\paragraph{What the mesh does to the density matrix.}
Take a spin-degenerate insulator with cell volume $\Omega$ and density matrix $P(\mathbf r,\mathbf r')$ per spin, and hold its orbitals fixed. With $e^2$ the squared electron charge over $4\pi\varepsilon_0$ and $s=|\mathbf r'-\mathbf r|$, the exchange energy per cell is
\begin{equation}
E_x=-e^2\int_\Omega d^3r\int d^3r'\,\frac{|P(\mathbf r,\mathbf r')|^2}{s}.
\label{ex}
\end{equation}
Replace the zone average in $P$ by the mean over a regular mesh of $N_k=N^3$ points, offset from $\Gamma$ by $\mathbf k_0$. Poisson summation gives
\begin{equation}
P_N(\mathbf r,\mathbf r')=\sum_{\mathbf L}e^{i\mathbf k_0\cdot\mathbf L}\,P(\mathbf r,\mathbf r'+\mathbf L),
\label{images}
\end{equation}
where $\mathbf L$ runs over the lattice of the supercell of volume $N_k\Omega$. Because $|P_N|^2$ is periodic in $\mathbf r'$, inserting it in \eqref{ex} gives a divergent integral.

\paragraph{Why the cut removes the divergence.}
The Spencer--Alavi kernel is $1/s$ inside a sphere with the volume of the supercell and zero outside:
\begin{equation}
v(q)=\frac{4\pi}{q}\int_0^{R_c}\sin qs\,ds=\frac{4\pi(1-\cos qR_c)}{q^2},\qquad
R_c=\Big(\frac{3N_k\Omega}{4\pi}\Big)^{1/3}.
\end{equation}
Expanding the cosine gives the finite value $v(0)=2\pi R_c^2$. The mesh energy is
\begin{equation}
E_N=-e^2\int_\Omega d^3r\int_{s<R_c}d^3r'\,\frac{|P_N|^2}{s}
=-\frac{e^2}{N_k^2\Omega}\sum_{n\mathbf k,\,n'\mathbf k',\,\mathbf G}|\rho(\mathbf q)|^2\,v(q).
\label{en}
\end{equation}
Here $n,n'$ label occupied bands, $\mathbf q=\mathbf k-\mathbf k'+\mathbf G$ with $\mathbf G$ a reciprocal lattice vector, and $\rho(\mathbf q)=\int_\Omega\psi^*_{n'\mathbf k'}\psi_{n\mathbf k}e^{-i\mathbf q\cdot\mathbf r}d^3r$ is the pair density of orbitals normalised in one cell.

\paragraph{The lost tail is one of three errors.}
Assume the model form $P=Ce^{-\kappa s}$, for which $E_x=-\pi e^2\Omega C^2/\kappa^2$. Put $\mathbf t=\kappa(\mathbf r'-\mathbf r)$ and $x=\kappa R_c$. Then \eqref{images} reads $P_N=C(e^{-t}+Q)$, with the image sum $Q=\sum_{\mathbf L\ne0}e^{i\mathbf k_0\cdot\mathbf L}e^{-|\mathbf t+\kappa\mathbf L|}$. Squaring splits the relative error into tail, interference and image terms:
\begin{equation}
\delta=\frac{E_N-E_x}{|E_x|}=T-X-Z,
\end{equation}
\begin{equation}
\begin{aligned}
T&=\frac1\pi\int_{t>x}\frac{e^{-2t}}{t}\,d^3t=(1+2x)e^{-2x},\\
X&=\frac2\pi\,\mathrm{Re}\int_{t<x}\frac{e^{-t}Q}{t}\,d^3t,\qquad
Z=\frac1\pi\int_{t<x}\frac{|Q|^2}{t}\,d^3t.
\end{aligned}
\end{equation}
Let $y=\kappa|\mathbf L|$ exceed $x$. The angular mean of a function $f(|\mathbf t+\kappa\mathbf L|)$ is $(2ty)^{-1}\int_{y-t}^{y+t}f(u)\,u\,du$. Radial integration then gives $X=\sum_{\mathbf L\ne0}\cos(\mathbf k_0\cdot\mathbf L)\,X_L$, with
\begin{equation}
X_L=\frac{e^{-y}}{y}\Big[4(1+y)x-2x^2-3-2y+(3+2y+2x)e^{-2x}\Big].
\label{xl}
\end{equation}
A single image would contribute to $Z$ the amount
\begin{equation}
S_L=\frac{g(y-x)-2g(y)+g(y+x)}{2y},\qquad g(u)=(1+u)e^{-2u}.
\end{equation}
Minkowski's inequality gives $0\le Z\le Z_+=\big(\sum_{\mathbf L\ne0}\sqrt{S_L}\big)^2$, and hence
\begin{equation}
T-X-Z_+\le\delta\le T-X.
\label{bounds}
\end{equation}

\paragraph{Which distance sets the exponent.}
For a face-centred cubic lattice the twelve nearest images lie at a distance $d$ with $d^3/\sqrt2=N_k\Omega$, so
\begin{equation}
d=\lambda R_c,\qquad \lambda=\big(4\sqrt2\,\pi/3\big)^{1/3}=1.81.
\end{equation}
Apart from powers of $x$, the terms $T$, $\sum X_L$ and $Z_+$ fall as $e^{-2x}$, $e^{-\lambda x}$ and $e^{-2(\lambda-1)x}$. The last is the slowest, because $\lambda<2$: the sphere protrudes from the Wigner--Seitz cell and collects the weight of $|P|^2$ at the distance $d-R_c=0.81\,R_c$ from an image. For $\mathbf k_0=0$ all images are positive, so $Z\ge S_L$ and this rate is attained.

For any insulator on this lattice with $|P|\le Ce^{-\kappa s}$, the same integrals bound the error term by term:
\begin{equation}
|E_N-E_x|\le\frac{\pi e^2\Omega C^2}{\kappa^2}\Big(T+\sum_{\mathbf L\ne0}X_L+Z_+\Big).
\end{equation}
Since $x\propto N_k^{1/3}$, the error falls exponentially in $N_k^{1/3}$.

\paragraph{Where the gap enters.}
To model germanium, assume $H(\mathbf k)=\tfrac12E_g\beta+\hbar w\,\mathbf k\cdot\boldsymbol\alpha$, where the Hermitian matrices $\beta,\alpha_i$ anticommute and square to one. The energies are $\pm\epsilon$, with $\epsilon^2=E_g^2/4+\hbar^2w^2k^2$. The occupied projector $\tfrac12(1-H/\epsilon)$ has a branch point at $k=i\kappa$, where
\begin{equation}
\kappa=\frac{E_g}{2\hbar w}.
\end{equation}
This point limits the displacement of the Fourier contour, and we adopt it as the decay rate of the model $P$.

Take the compiled direct gap of Ge, $E_g=0.8$ eV (Waroquiers 2013), an assumed velocity $w$ of 1.0 × 10⁶ m/s and an assumed cubic lattice constant $a=0.57$ nm, with $\Omega=a^3/4$. The decay length is $1/\kappa=1.65$ nm. All results below are the model's.

\paragraph{The question, answered by reasoning.}
Start from $N=48$ and $\mathbf k_0=0$, so that $R_c=10.7$ nm, $x=6.50$ and $y_1=\kappa d=11.8$. How does the error respond to each of six changes?

For large $x$ the nearest shell in \eqref{xl} gives
\begin{equation}
X\approx48\,x\Big(1-\frac{x}{2y_1}\Big)e^{-y_1}.
\label{est}
\end{equation}
This has a larger prefactor and a slower decay than $T$. The starting error is therefore negative, although cutting the tail by itself would raise the energy. We estimate responses from \eqref{est} and test them afterwards against \eqref{bounds}.

\emph{(a) Refine the mesh to $5N/4$.} Both $x$ and $y_1$ grow by $5/4$. The error should shrink by the factor $\tfrac54e^{-y_1/4}=0.066$.

\emph{(b) Lower the direct gap to $3E_g/4$ at fixed $w$.} Both shrink by $3/4$, so the error should grow by the factor $\tfrac34e^{y_1/4}=14.2$. Mesh and gap enter $\delta$ through the product $NE_g$. Restoring the starting error thus takes $(4/3)^3$ times as many points: $N_k\propto E_g^{-3}$ at fixed $\delta$.

\emph{(c) Lower the fundamental gap at fixed direct gap.} Add to $H$ a function of $\mathbf k$ times the unit matrix, chosen to bring the fundamental gap to the compiled Ge value of 0.66 eV (Wing 2021). The eigenvectors and their occupations are unchanged while that gap stays open. Hence $P$ is unchanged and the response is zero.

\emph{(d) Shrink $R_c$ to $d/2$ on the same mesh.} The real-space integrand in \eqref{en} is non-negative, so $E_N$ rises and $\delta$ moves upward. The effect should be modest, since $e^{-y_1}$ is untouched: \eqref{est} changes by the factor $3\lambda^2/[4(2\lambda-1)]=0.938$.

\emph{(e) Shift the mesh by half a step along each primitive reciprocal vector.} With primitive supercell vectors $\mathbf A_i$ of length $d$ at mutual angles $\pi/3$, the image $\mathbf L=\sum_in_i\mathbf A_i$ acquires the phase $(-1)^{n_1+n_2+n_3}$. The six vectors $\pm\mathbf A_i$ cancel the six vectors $\mathbf A_i-\mathbf A_j$ in $X$. The error should shrink, while $T$ and $Z_+$ stay the same.

\emph{(f) Omit the term $q=0$.} There $\mathbf k=\mathbf k'$, and orthonormality gives $\rho=\delta_{nn'}$. For any insulator, \eqref{en} then rises by
\begin{equation}
\frac{e^2v(0)}{N_k\Omega}=\frac{3e^2}{2R_c}
\end{equation}
per occupied band, here 0.202 eV. This error falls as $N_k^{-1/3}$, so the exponential convergence is lost.

\paragraph{The same question, answered by calculation.}
We sum over the four shells $|\mathbf L|/d=1,\sqrt2,\sqrt3,2$. They hold 12, 6, 24 and 12 vectors, whose phases in case (e) add to $0$, $-6$, $0$ and $12$.

\begin{center}
\begin{tabular}{lccccc}
\hline
Case & $x$ & $10^3T$ & $10^3X$ & $10^3Z_+$ & bounds on $10^3\delta$\\
\hline
start, (c) & $6.50$ & $0.032$ & $1.77$ & $1.05$ & $-2.79$ to $-1.74$\\
(a) mesh & $8.12$ & $0.0015$ & $0.117$ & $0.0725$ & $-0.188$ to $-0.116$\\
(b) direct gap & $4.87$ & $0.63$ & $25.3$ & $15.7$ & $-40.3$ to $-24.6$\\
(d) radius & $5.88$ & $0.10$ & $1.64$ & $0.333$ & $-1.87$ to $-1.54$\\
(e) shift & $6.50$ & $0.032$ & $-0.0073$ & $1.05$ & $-1.01$ to $0.039$\\
\hline
\end{tabular}
\end{center}

On every unshifted mesh in the table, $X$ is the largest term and $\delta$ is negative; at the start $X/T=56$. In cases (a), (b) and (d), $X$ changes by the factors 0.066, 14.3 and 0.926, each within 2 percent of its estimate.

By \eqref{bounds}, the finer mesh multiplies $|\delta|$ by a factor between 0.041 and 0.11, and the smaller direct gap by one between 8.8 and 23. With the smaller sphere $\delta$ stays negative by \eqref{bounds} and moves upward by the argument of (d). Together with the bounds, this puts the factor on $|\delta|$ between 0.55 and 1, so the error falls even though the lost tail grows 3.1-fold. After the shift the bounds admit either sign, and $|\delta|$ is at most 0.58 of its starting value.

The lost tail $T$ lies far below both the interference term $X$ of the unshifted mesh and the image bound $Z_+$, and it falls faster as the mesh is refined. The figure shows these terms against $N$, summed over the four shells, for the Spencer--Alavi radius with $E_g=0.8$ eV and $1/\kappa=1.65$ nm held fixed. The half-step shift pushes $|X|$ below $T$ but leaves $Z_+$ unchanged, so $Z_+$ then dominates the bound on $|\delta|$.

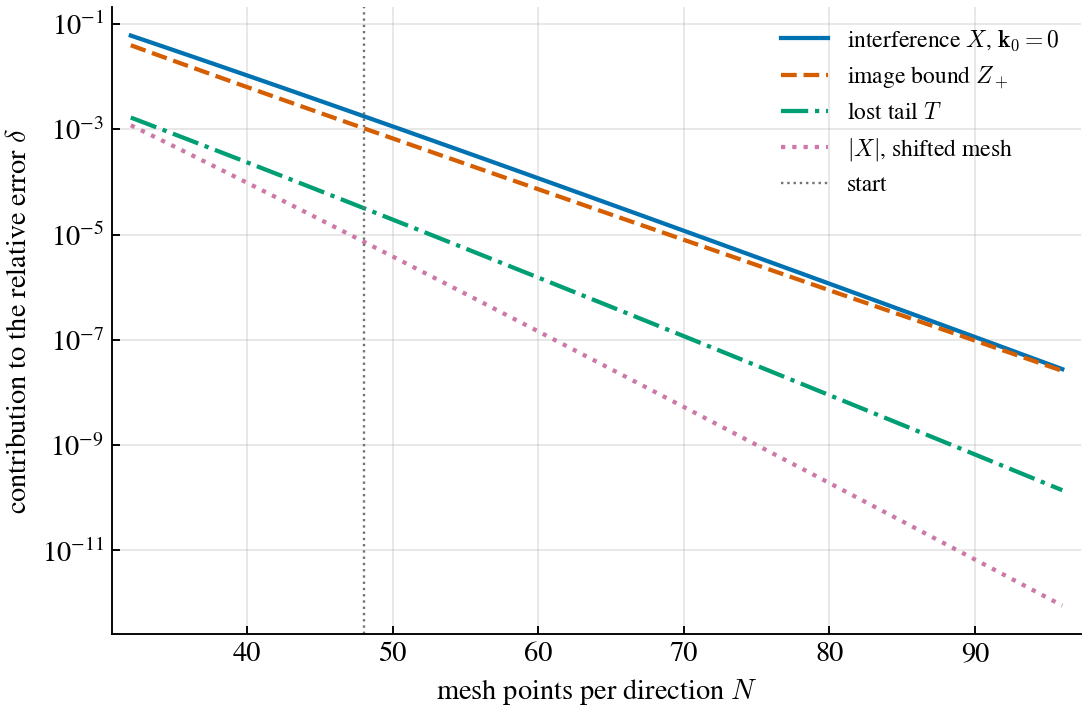

